# Appendix: The defect pool from one weak bond and two dangling orbitals

## A.1 Statement and conventions

Energies are measured from the valence-band edge. A dangling-bond orbital has its $+/0$ level at $E$ and its $0/-$ level at $E+U$, with $U>0$ the correlation energy. The pool $P(E)$ is a normalised Gaussian with centre $E_p$ and standard deviation $\sigma$. The defect density per volume and energy is then

$$D(E)=\gamma\left[\frac{2}{f^0(E)}\right]^{\rho kT/E_{v0}}P(E+a),\qquad a=\frac{\rho\sigma^2}{E_{v0}},\qquad \rho=\frac{2E_{v0}}{2E_{v0}+i\,kT}. \tag{A1}$$

Here $f^0$ is the neutral fraction, $E_{v0}$ the slope of the weak-bond tail, $T$ the equilibration temperature and $i=0,1,2$ the number of Si–H bonds that take part in breaking one weak bond. The model below yields (A1) in closed form, including $\gamma$.

## A.2 One bond, two orbitals

An intact weak bond holds two electrons, each at energy $E_t$. Breaking it yields two independent orbitals at the same $E$. Each orbital has four states: empty, singly occupied with either spin, and doubly occupied. With Fermi level $E_F$ its grand partition function is

$$Z=1+2e^{(E_F-E)/kT}+e^{(2E_F-2E-U)/kT}.$$

The neutral fraction $f^0=2e^{(E_F-E)/kT}/Z$ therefore obeys

$$\frac{2}{f^0}=2+e^{(E-E_F)/kT}+e^{(E_F-E-U)/kT}. \tag{A2}$$

The intact bond has weight $e^{2(E_F-E_t)/kT}$. The odds of broken to intact are

$$\frac{Z^2}{e^{2(E_F-E_t)/kT}}=e^{-2(\mu_d-E_t)/kT},\qquad \mu_d=E+kT\ln\frac{f^0}{2}. \tag{A3}$$

## A.3 Hydrogen and the tail

The network is sorted into classes by $E$. The class of width $dE$ contains the fraction $P(E)\,dE$ of the weak bonds and of the isolated Si–H bonds, and hydrogen is exchanged inside a class. All Si–H bonds have equal energy, and their density $H$ is held fixed. Moving $i$ hydrogen atoms to the ends of the broken bond leaves $i$ isolated defects behind. The law of mass action for ideal mixing turns the odds into

$$w=\kappa_i\left(\frac{HP}{D}\right)^i e^{-2(\mu_d-E_t)/kT},\qquad \kappa_0=1,\ \kappa_1=4,\ \kappa_2=1.$$

For $i=1$ the hydrogen atom can sit at either end, which gives a factor 2, and the isolated defects are half of $D$, which gives another. For $i=2$ there is one arrangement, and all defects are isolated.

Let the density of weak bonds per energy be $N_0e^{-E_t/E_{v0}}$ for all real $E_t$, with $kT<2E_{v0}$. Each broken bond supplies two defects, so

$$\frac{D}{P}=2N_0\int_{-\infty}^{\infty}e^{-E_t/E_{v0}}\frac{w}{1+w}\,dE_t. \tag{A4}$$

Put $q=kT/(2E_{v0})$. Shifting $E_t$ to the energy where $w=1$ leaves the integral

$$A=\int_{-\infty}^{\infty}\frac{e^{-x/E_{v0}}}{1+e^{-2x/kT}}\,dx=\frac{\pi kT}{2\sin(\pi q)},$$

and (A4) becomes

$$\frac{D}{P}=B\,e^{-\mu_d/E_{v0}}\left(\frac{HP}{D}\right)^{iq},\qquad B=2N_0A\,\kappa_i^{\,q}.$$

Since $\rho=1/(1+iq)$, the solution is

$$D(E)=P(E)\,H\left(\frac BH\right)^{\rho}e^{-\rho\mu_d/E_{v0}}. \tag{A5}$$

Inserting $\mu_d$ produces the power of $2/f^0$ in (A1) and a factor $e^{-\rho E/E_{v0}}$. Completing the square gives

$$P(E)\,e^{-\rho E/E_{v0}}=P(E+a)\exp\left[-\frac{\rho E_p}{E_{v0}}+\frac{\rho^2\sigma^2}{2E_{v0}^2}\right].$$

Equation (A1) follows, with

$$\gamma=H\left(\frac BH\right)^{\rho}\exp\left[-\frac{\rho E_p}{E_{v0}}+\frac{\rho^2\sigma^2}{2E_{v0}^2}\right]. \tag{A6}$$

## A.4 Where the peaks lie

Let $f^+$ and $f^-$ be the fractions of empty and doubly occupied orbitals. Differentiating (A2) gives $kT\,d\ln(2/f^0)/dE=f^+-f^-$. Hence

$$\sigma^2\frac{d\ln D}{dE}=E_p-a\,n(E)-E,\qquad n=1-f^++f^-, \tag{A7}$$

where $n$ is the mean number of electrons in the orbital. A peak satisfies $E=E_p-a\,n(E)$.

- In the p-type limit $n\to0$, the D$^+$ peak lies at $E=E_p$.
- In the n-type limit $n\to2$, the D$^-$ peak lies at $E=E_p-2a$. Its $0/-$ level is $E_p-2a+U$.

The $+/0$ level of the D$^+$ peak thus lies above the $0/-$ level of the D$^-$ peak by

$$\Delta=\frac{2\rho\sigma^2}{E_{v0}}-U. \tag{A8}$$

If both peaks are instead located by their $+/0$ levels, the separation is $2a$.

For intrinsic material, let the charged defects balance one another, with no other charge present. With $E_F=E_p-a+U/2$ and $x=E-E_p+a$, (A2) becomes

$$\frac2{f^0}=2+2e^{-U/2kT}\cosh\frac{x}{kT}.$$

Both $f^0$ and $D$ are even in $x$, while $f^+$ and $f^-$ exchange under $x\to-x$. The totals of D$^+$ and D$^-$ are therefore equal, so this $E_F$ satisfies neutrality. The peak condition reduces to

$$x=a\,\frac{\sinh(x/kT)}{e^{U/2kT}+\cosh(x/kT)}. \tag{A9}$$

## A.5 Numbers for a model of intrinsic a-Si:H

The equilibration temperature is 500 K. All other parameters are assumed values of a model system:

- tail slope $E_{v0}=$ 0.05 eV and prefactor $N_0=$ 10²¹ eV$^{-1}$ cm$^{-3}$;
- pool centre $E_p=$ 1.2 eV and width $\sigma=$ 0.2 eV;
- correlation energy $U=$ 0.2 eV;
- hydrogen density $H=$ 5 × 10²¹ cm$^{-3}$, with $i=2$.

They give $kT=$ 0.0431 eV, $\rho=$ 0.537, $a=$ 0.430 eV and $\gamma=$ 1.85 × 10¹⁶ cm$^{-3}$. The neutral Fermi level is $E_F=$ 0.870 eV.

Take the single class at $E=E_p$. Equation (A2) gives $f^0=$ 9.49 × 10⁻⁴, and (A3) gives $\mu_d=$ 0.870 eV. The closed form (A5) then gives $D/P=$ 6.34 × 10¹⁶ cm$^{-3}$. Inserted into (A4), this value reproduces itself. The left side of (A4) rises with $D$ and the right side falls, so the solution is unique. Multiplication by $P(E_p)$ gives $D(E_p)=$ 1.27 × 10¹⁷ eV$^{-1}$ cm$^{-3}$, the value of (A1) at that energy.

For the doped cases, $E_F$ is moved by an assumed 0.4 eV down (p-type) or up (n-type) at the same temperature. The peak condition then gives the following maxima of $D(E)$.

| Model material | $E_F$ (eV) | Peak position $E$ (eV) | Limiting form | Limiting value (eV) |
|---|---:|---:|---|---:|
| p-type | 0.470 | 1.2000 | $E_p$ | 1.2000 |
| Intrinsic, upper | 0.870 | 1.1996 | $E_p$ | 1.2000 |
| Intrinsic, centre | 0.870 | 0.7703 | $E_p-a$ | 0.7703 |
| Intrinsic, lower | 0.870 | 0.3410 | $E_p-2a$ | 0.3406 |
| n-type | 1.270 | 0.3406 | $E_p-2a$ | 0.3406 |

The centre is a maximum because the slope of the right side of (A9) at $x=0$, namely $a/[kT(1+e^{U/2kT})]=$ 0.892, is below 1. At the upper peak $D$ is 2.39 times its value at the centre. Integrated over energy, the intrinsic model has 1.34 × 10¹⁷ defects per cm$^3$, of which the fraction 0.890 is charged.

How does the Fermi level shape the defect density? The plot shows $D(E)$ from (A1) for the three Fermi levels of the table, with $T=$ 500 K and all other model parameters held fixed; vertical lines mark $E_p$ and $E_p-2a$. The p-type curve peaks at $E_p$ and the n-type curve at $E_p-2a$, while the much lower intrinsic curve has both peaks, and its central maximum is too shallow to stand out on the logarithmic scale.

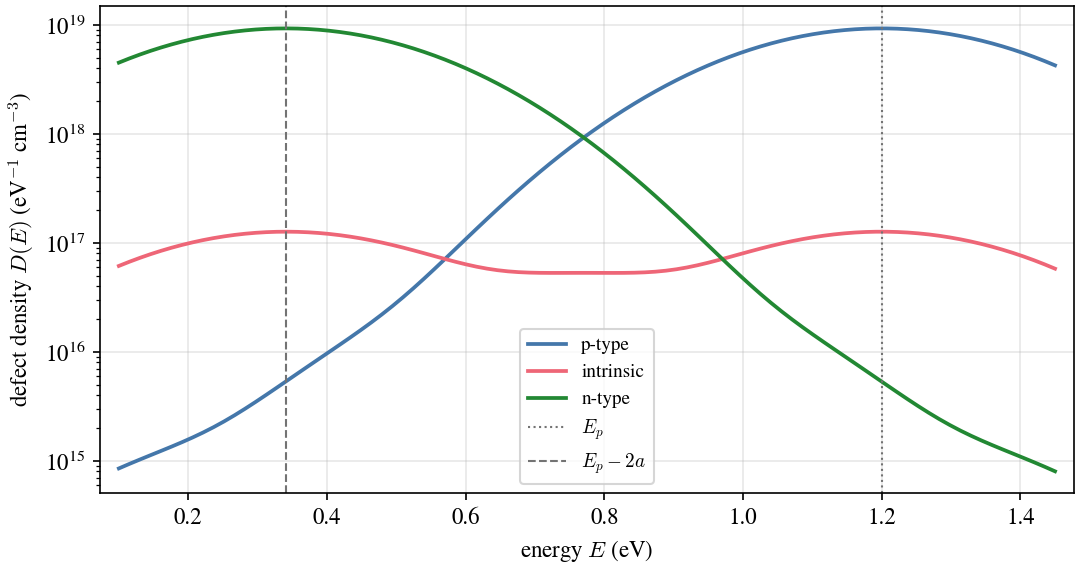

## A.6 Comparison with the general statement

The doped peaks, with $U$ subtracted from their distance, give $\Delta=$ 0.6594 eV. Equation (A8) gives 0.6594 eV. Within the intrinsic model the two outer peaks are closer than $2a$ by 0.82 meV, because $n$ differs from 0 and 2 at their positions.

The derivation of (A1) uses the exponential tail, the Gaussian pool, $kT<2E_{v0}$ and, for $i>0$, hydrogen exchange within classes. The derivation of (A8) uses in addition the limits $n\to0$ at the D$^+$ peak in p-type material and $n\to2$ at the D$^-$ peak in n-type material.